# Reading a fixed-point diagram for a self-consistent hybrid functional

Some hybrid functionals set their exchange fraction $\alpha$ to the inverse dielectric constant, $1/\varepsilon$, but $\varepsilon$ itself depends on $\alpha$. The usual remedy is to iterate. The example is a model crystal of dimers with two flat bands and round parameters, representing no particular material. Three response levels are compared: independent particles (IP), RPA with the Hartree response, and XK, which adds the response of the exchange potential.

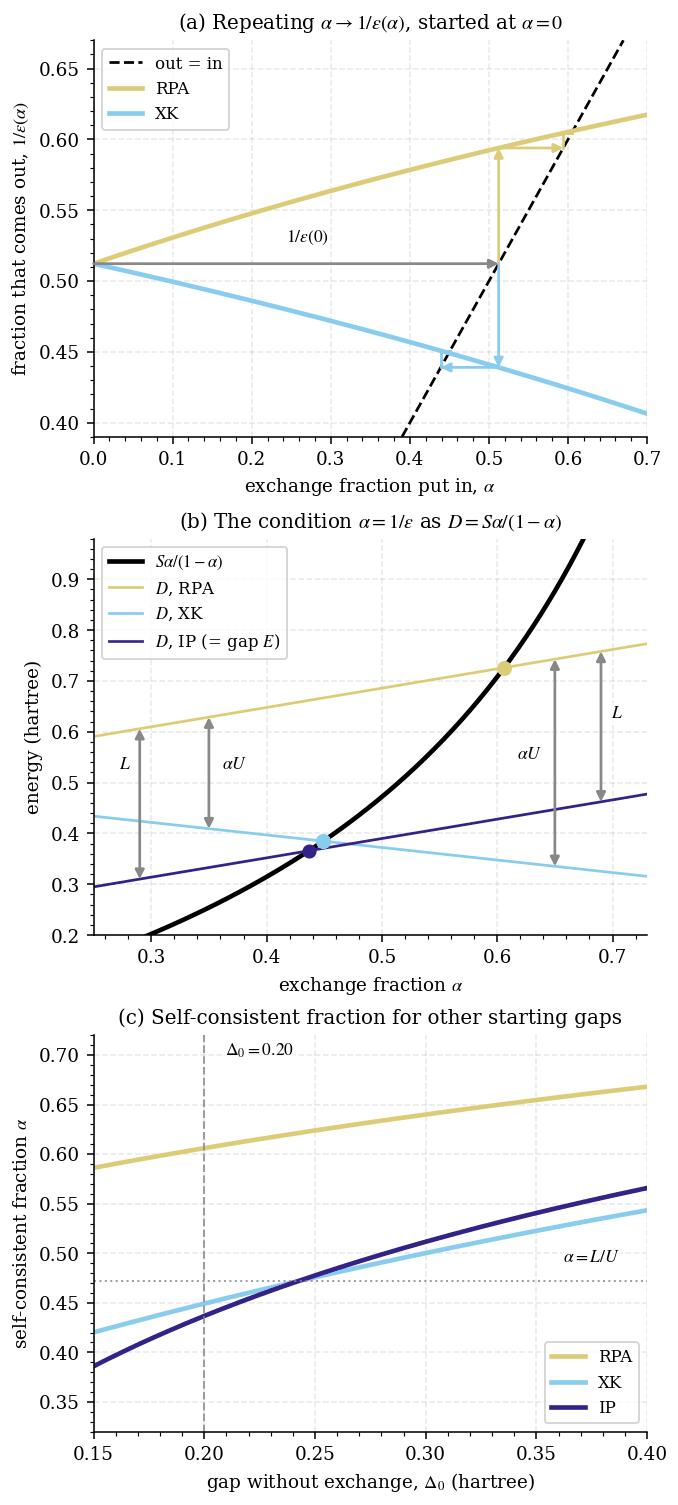

**1. Follow the arrows in (a).** A vertical move to a coloured curve computes $1/\varepsilon$; a horizontal move to the dashed line feeds it back as the new $\alpha$. The first pass, in grey, is shared by RPA and XK: at $\alpha=0$ there is no exchange potential to respond. Stop there and the choice of kernel has no effect on the fraction. The second pass separates them.

**2. Read convergence from the slope.** The blue curve falls from about 0.47 at $\alpha=0.3$ to 0.41 at $\alpha=0.7$, a slope of

$$\frac{0.41-0.47}{0.4}=-0.15 .$$

Near the crossing, each pass multiplies the remaining error by roughly this number. The error shrinks about sevenfold and changes sign, so successive XK values bracket the answer. The yellow curve is similarly shallow but rises: RPA climbs towards its solution from below, and its successive values give no upper bound.

**3. Find the cause in (b).** Here $\varepsilon=1+S/D$, where $S$ is a constant set by the dimer length and cell volume, and $D$ is the energy cost of polarizing a dimer. Solutions lie where a $D$ line meets the black curve. Exchange widens the gap, which tilts the IP and RPA lines upward. In XK, the exchange response subtracts $\alpha U$, with $U$ the on-site Coulomb integral, and this outweighs the wider gap.

Now compare the grey arrows. The local-field term $L$ keeps its length, while $\alpha U$ grows from left to right. Where they match, the XK and IP lines cross. Both solutions sit close to that crossing, so their agreement comes from two sizeable terms nearly cancelling.

**4. Predict what the starting gap does.** Raising $\Delta_0$, the gap without exchange, lifts all three $D$ lines equally and leaves the black curve alone. The XK–IP crossing therefore moves straight up. In (b) it lies at about 0.38 hartree, with the black curve above it at about 0.42. Closing that distance requires

$$\Delta_0\approx0.20+(0.42-0.38)=0.24\ \text{hartree}.$$

Find this gap in (c) and compare the dark and light blue curves on either side. Their order reverses there, on the dotted line $\alpha=L/U$. The starting gap thus decides which of the two levels gives the larger exchange fraction.